Isotropy in the summit density of a polishing pad

The density I want to feed into a Greenwood-Williamson contact model is

D₀ = m₄/(6π√3 m₂),

where m₂ is the mean square slope of a profile, m₄ is the mean square of its second derivative, and D₀ counts summits per unit area. A summit is an interior local maximum of the height h(x, y). The premises are a stationary, jointly Gaussian, twice continuously differentiable surface, and isotropy. Here I drop isotropy and keep the rest.

My setting is a porous pad with its pores masked out and the heights of the remaining land checked for a Gaussian distribution. I take the mask to be independent of the land texture, so averages over the land are averages over the surface, and D counts summits per unit land area. I model the conditioned land as having a preferred direction, with tracks along y, so that x runs across them.

1. What holds without isotropy

Let g be the gradient of h and H the matrix of its second derivatives. The Kac-Rice formula gives the density of stationary points as

N = p(g = 0) E[|det H| given g = 0].

A stationary surface has zero correlation between first and second derivatives at the same point, because the corresponding spectral moments are odd in the wavevector. For joint Gaussian variables that means independence, and the condition g = 0 drops out of the average.

Integrating by parts in the correlations gives E[h_xx h_yy] = E[h_xy²], hence E[det H] = 0. Maxima and minima have det H > 0 and saddles have det H < 0, so half of all stationary points are saddles. The symmetry h → −h of the zero-mean Gaussian surface splits the other half equally. Therefore

D = (1/4) p(g = 0) E|det H|.

Nothing so far has used isotropy.

2. Where isotropy enters

It enters twice, through the covariance of g and through the covariance of H. For an isotropic surface the two slopes are uncorrelated with variance m₂ each, so p(g = 0) = 1/(2π m₂). The second derivatives have

E[h_xx²] = E[h_yy²] = m₄, E[h_xx h_yy] = E[h_xy²] = m₄/3.

With u = (h_xx + h_yy)/2, v = (h_xx − h_yy)/2 and c = h_xy, I have det H = u² − v² − c². The variances are 2m₄/3, m₄/3 and m₄/3, and the three variables are uncorrelated. So det H is distributed as (m₄/3)(2z₁² − z₂² − z₃²), with independent standard normal z's. Section 4 shows that the mean absolute value of the bracket is 4/√3, which returns D₀.

3. A surface with a direction

I give the spectrum the weakest directional form with a twofold axis. The height variance in wavenumber range dk and angle range dθ is

P(k) [1 + ε cos 2θ] dk dθ/(2π), 0 ≤ ε ≤ 1,

with the same ε at every k. Write Kₙ for the integral of kⁿP(k) over k. The height variance is K₀, whatever ε is. The Gaussian check on the land heights therefore cannot detect ε: the surface stays Gaussian with the same height distribution.

A profile in direction φ, measured from x, weights the spectrum with k² cos²(θ − φ) for the slope and k⁴ cos⁴(θ − φ) for the second derivative. The angular integrals give

m₂(φ) = m̄₂ [1 + (ε/2) cos 2φ], m̄₂ = K₂/2,
m₄(φ) = m̄₄ [1 + (2ε/3) cos 2φ], m̄₄ = 3K₄/8.

The barred quantities are averages over profile direction. From here on, D₀ means m̄₄/(6π√3 m̄₂), the isotropic formula fed with these averages.

4. The correction, derived

The slope covariance is diagonal with entries m̄₂(1 + ε/2) and m̄₂(1 − ε/2), so

p(g = 0) = 1/[2π m̄₂ √(1 − ε²/4)].

For the second derivatives, E[h_xx h_yy] and E[h_xy²] both stay at m̄₄/3, and h_xy stays uncorrelated with the other two. What changes is that u and v acquire a covariance ε m̄₄/3. In units of m̄₄/3 the covariance matrix of (u, v) is

C = [[2, ε], [ε, 1]].

A quadratic form with matrix A in Gaussian variables of covariance C is distributed as Σ λᵢ zᵢ², where the λᵢ are the eigenvalues of CA. Here A = diag(1, −1) for u² − v², and the eigenvalues are 2 − δ and −(1 − δ), with

δ = [3 − √(9 − 4ε²)]/2 = ε²/3 + O(ε⁴).

Adding the independent −c², I get det H = (m̄₄/3) Q with

Q = (2 − δ) z₁² − (1 − δ) z₂² − z₃².

Its mean is zero, so E|Q| is twice the mean of the positive part of −Q. Put z₂ = r cos ψ and z₃ = r sin ψ. Then r² is exponentially distributed with mean 2, ψ is uniform, and

−Q = s r² − (2 − δ) z₁², s = 1 − δ cos²ψ.

For fixed ψ and z₁, the mean positive part is 2s exp[−(2 − δ) z₁²/(2s)]. Averaging over z₁ with E exp(−t z₁²/2) = (1 + t)^(−1/2) leaves one angular average:

E|Q| = 4 ⟨ s^(3/2) / √(s + 2 − δ) ⟩ over ψ.

At δ = 0 this is 4/√3, the value needed in section 2. To first order in δ, using ⟨cos²ψ⟩ = 1/2, the average changes by

(1/√3)(−3/4 + 1/4) δ = −δ/(2√3).

Hence E|Q| = (4/√3)(1 − δ/2) = (4/√3)(1 − ε²/6) to order ε². The slope factor contributes 1 + ε²/8. Together,

D = D₀ [1 − ε²/24 + O(ε⁴)].

There is no odd power because ε → −ε amounts to a quarter turn of the surface, which leaves the number of summits unchanged. The coefficient is small because two effects oppose each other: unequal slope variances raise the probability density of a level point, while the u-v covariance lowers the mean |det H|.

5. If I have one profile direction

The result changes order if m₂ and m₄ come from profiles in a single direction φ. Call that estimate D_φ = m₄(φ)/(6π√3 m₂(φ)). From section 3,

D_φ = D₀ [1 + (2ε/3) cos 2φ]/[1 + (ε/2) cos 2φ] = D₀ [1 + (ε/6) cos 2φ + O(ε²)].

So the first correction to a single-direction estimate is linear:

D = D_φ [1 − (ε/6) cos 2φ + O(ε²)].

Profiles across the tracks give too many summits at this order, and profiles along them too few. At φ = π/4 the cosine vanishes, and both moments equal their directional averages.

It also matters how I combine two perpendicular directions. Averaging the moments first gives D₀, which exceeds D by the fraction ε²/24 to second order. Averaging the two densities gives

(D_x + D_y)/2 = D₀ (1 − ε²/3)/(1 − ε²/4) = D₀ [1 − ε²/12 + O(ε⁴)],

which falls below D by the same fraction. The midpoint of D₀ and (D_x + D_y)/2 is therefore correct through order ε².

Estimates from one profile direction, D_x and D_y, are compared with the two ways of combining them and with the full angular average D, all divided by D₀ and plotted against ε. The single-direction curves leave D on opposite sides already at small ε, while D stays between D₀ and (D_x + D_y)/2. At ε = 1 the along-track estimate has fallen to 2/3 of D₀, whereas D is still 0.939 of it.

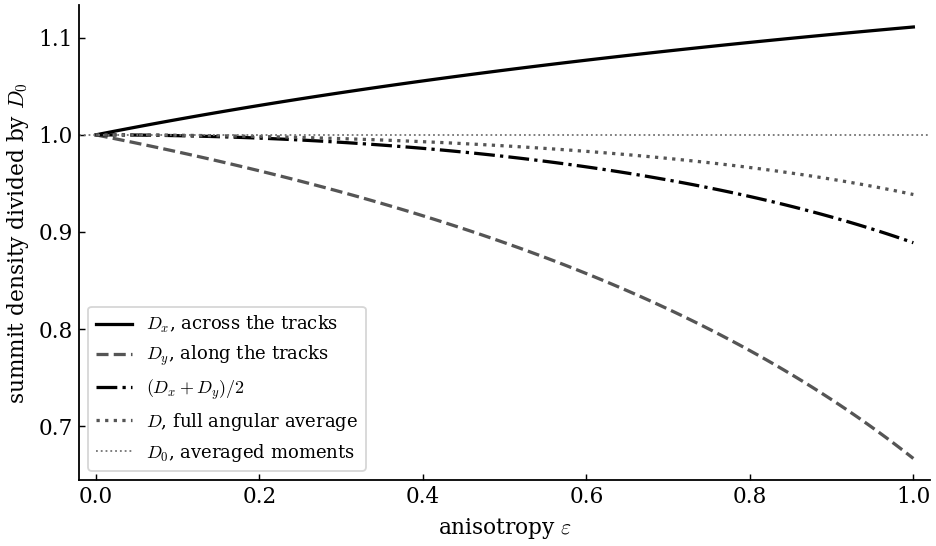

6. Size on the masked pad

I put in a model pad. The assumed mean square slopes on the land are 0.046 across the tracks and 0.034 along them. The assumed mean square second derivative across the tracks is 0.00156 µm⁻².

The slopes fix the anisotropy:

ε = 2 [m₂(x) − m₂(y)]/[m₂(x) + m₂(y)] = 0.300.

The directional averages are m̄₂ = 0.0400 and m̄₄ = m₄(x)/(1 + 2ε/3) = 0.00130 µm⁻². The model then predicts m₄(y) = 0.00104 µm⁻² along the tracks. This is a usable check: a different measured value would contradict the spectrum with one ε at all wavenumbers.

Summits per mm² of land:

Profiles across the tracks, D_x: 1039
Profiles along the tracks, D_y: 936.9
Averaged moments, D₀: 995.5
Full angular average, D: 991.6

Relative to D, the across-track estimate is high by 4.8 % and the along-track estimate is low by 5.5 %. The linear term alone gives ε/6, or 5.0 %, for either direction.

With averaged moments, the drop from D₀ to D is 0.39 % of D₀; the ε²/24 term gives 0.38 %. Each single-direction error is more than ten times this drop.

At the limit ε = 1 of the model spectrum, the full angular average gives D/D₀ = 0.939, against 1 − 1/24 = 0.958 from the second-order formula.

Masking does not alter these ratios. With an assumed land fraction of 0.6, the density per unit of total pad area is that fraction times D, or 595 per mm². The same factor multiplies every estimate in the list.

In the Greenwood-Williamson model, the load at fixed separation is proportional to the summit density when the summit radius, the elastic modulus and the summit height distribution are held fixed. Under those conditions a percentage error in D becomes the same percentage error in load.

For this pad I will take profiles in both directions, average m₂ and m₄ separately, and then form the ratio. That removes the linear error and leaves the correction −ε²/24, with ε read from the two slopes.